## Wedding-cake profile with a finite top terrace

### Layer model

Let $T$ be the deposited amount in monolayers (ML), and let $\theta_n(T)$ be the covered fraction of layer $n$, with $\theta_0=1$ for the substrate. All mounds are identical. There is no desorption and there are no buried vacancies, so

$$\sum_{n\ge1}\theta_n=T .$$

An atom that lands on a terrace below the top joins the ascending step there. The exposed part of layer $n-1$ therefore feeds layer $n$:

$$\frac{d\theta_n}{dT}=\theta_{n-1}-\theta_n .$$

The top layer is the exception. Atoms that land on it descend and join its edge, so it grows at the rate $\theta_{n-1}$. When its coverage reaches $\theta_t$, with $0<\theta_t<1$, the next layer nucleates on it with zero initial size, and the blocked law applies to it from then on. Let $\tau_n$ be the value of $T$ at which $\theta_n=\theta_t$.

### Two layers in closed form

The first layer grows as $\theta_1=T$ up to $\tau_1=\theta_t$. Afterwards $d\theta_1/dT=1-\theta_1$, which gives

$$\theta_1=1-a_1e^{-T},\qquad a_1=(1-\theta_t)e^{\theta_t}.$$

While the second layer is on top, mass conservation gives $\theta_2=T-\theta_1=T-1+a_1e^{-T}$. Setting this equal to $\theta_t$ and writing $y=T-1-\theta_t$ leads to $ye^y=-(1-\theta_t)/e$. The root with $T>\tau_1$ has $y>-1$ and lies on the principal branch $W_0$ of the Lambert function:

$$\tau_2=1+\theta_t+W_0\!\left(-\frac{1-\theta_t}{e}\right).$$

For $T\ge\tau_2$ the blocked law gives

$$\theta_2=1-e^{-T}(a_2+a_1T),\qquad a_2=(1-\theta_t)e^{\tau_2}-a_1\tau_2 .$$

### From two layers to many

Repeating the integration gives, for every layer past its nucleation event,

$$1-\theta_n=\sum_{k=0}^{n-1}a_{n-k}\,\frac{e^{-T}T^k}{k!},\qquad T\ge\tau_n .$$

The weights are Poisson probabilities with mean and variance $T$. Take as premises that $a_j$ tends to a positive constant $2C$, and that $(n-\tau_n)/\sqrt{\tau_n}$ tends to a finite $x_t$. At fixed $x=(n-T)/\sqrt T$, the index $n-k$ grows as $\sqrt T$ except on a set of vanishing probability. Each amplitude can then be replaced by $2C$, and the central limit theorem gives

$$\theta=1-C\left[1+\operatorname{erf}\!\left(\frac{x}{\sqrt2}\right)\right],\qquad x\le x_t,$$

with $\theta(x_t)=\theta_t$.

At the nucleation event $T=\tau_M$ there are $M$ layers, and mass conservation reads $M-T=\sum_{n=1}^{M}(1-\theta_n)$. Dividing by $\sqrt T$ turns the sum into an integral; Chebyshev's inequality bounds its lower tail by a multiple of $1/x^2$. Hence

$$x_t=C\int_{-\infty}^{x_t}\left[1+\operatorname{erf}\!\left(\frac{x}{\sqrt2}\right)\right]dx
= C\,x_t\left[1+\operatorname{erf}\!\left(\frac{x_t}{\sqrt2}\right)\right]+C\sqrt{\frac2\pi}\,e^{-x_t^2/2}.$$

Moving the first term to the left and using $\theta(x_t)=\theta_t$ gives

$$\boxed{x_t\theta_t=C\sqrt{\frac2\pi}\,e^{-x_t^2/2}}$$

Eliminating $C$ leaves one equation for the cutoff:

$$\frac{\theta_t}{1-\theta_t}\,x_t=r(x_t),\qquad r(x)=\sqrt{\frac2\pi}\,\frac{e^{-x^2/2}}{1+\operatorname{erf}(x/\sqrt2)} .$$

Since $r>0$ and $r'=-r(x+r)$, the right side falls for $x>0$ while the left side rises from zero without bound. There is one positive root, and no root with $x\le0$, where the left side is not positive.

### Numbers and comparison

Consider model mounds on Pt(111) after 40 ML at 440 K, with an assumed top-terrace coverage at nucleation $\theta_t=$ 0.2. Temperature enters this model through $\theta_t$ alone. The cutoff equation gives $x_t=$ 1.062 and $C=$ 0.4674.

The small model tests the premise of a common amplitude. The third row of the table follows from the same mass balance, $T-\theta_1-\theta_2=\theta_t$, solved numerically, with $a_3=(1-\theta_t)e^{\tau_3}-a_2\tau_3-a_1\tau_3^2/2$.

| Layer $j$ | $\tau_j$ (ML) | $a_j$ | $a_j-2C$ |
|---|---:|---:|---:|
| 1 | 0.2000 | 0.9771 | 0.0423 |
| 2 | 0.7283 | 0.9456 | 0.0108 |
| 3 | 1.373 | 0.9384 | 0.00355 |

The amplitudes of these three layers move steadily closer to the value $2C=$ 0.9348 required by the many-layer statement. Three terms do not prove the limit, which remains a premise.

Inserting $T=$ 40 into the limiting profile puts its upper end at

$$n_t=T+x_t\sqrt T,$$

which is level 46.7, or 6.71 layers above the mean height. At the mean height, $x=0$ and the coverage is $1-C=$ 0.533. The profile ends at $n_t$ with the finite coverage $\theta_t$: in layer units the mound height above the mean grows as $\sqrt T$, while the top-terrace coverage at nucleation stays fixed.

The plot below shows the limiting profile after 40 ML for the assumed $\theta_t$ and for a smaller and a larger value, with the coverage set to zero above $n_t$. With a larger $\theta_t$ the profile ends closer to the mean height, and the final drop from $\theta_t$ to zero is larger.

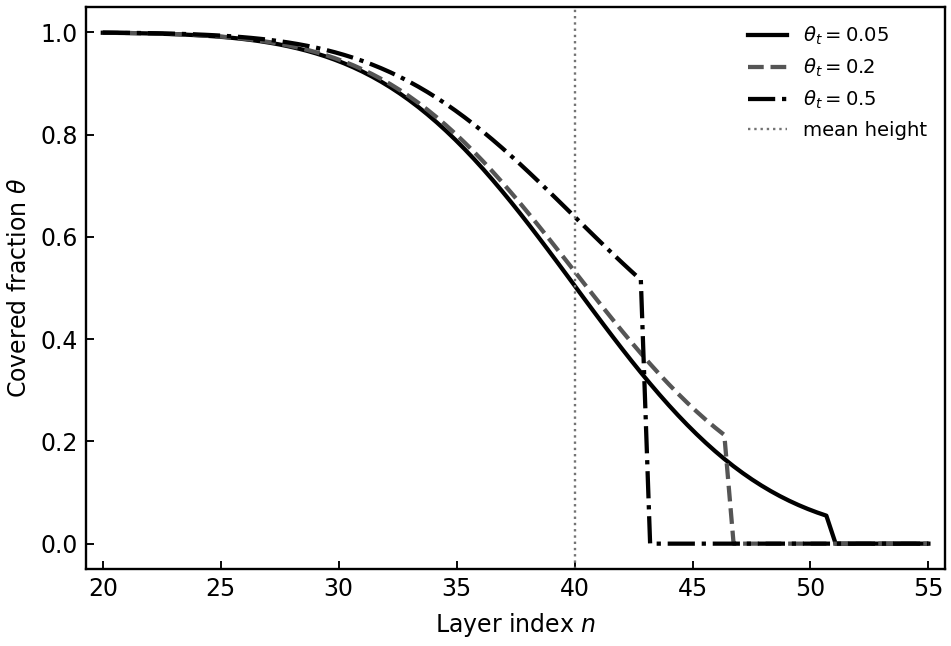

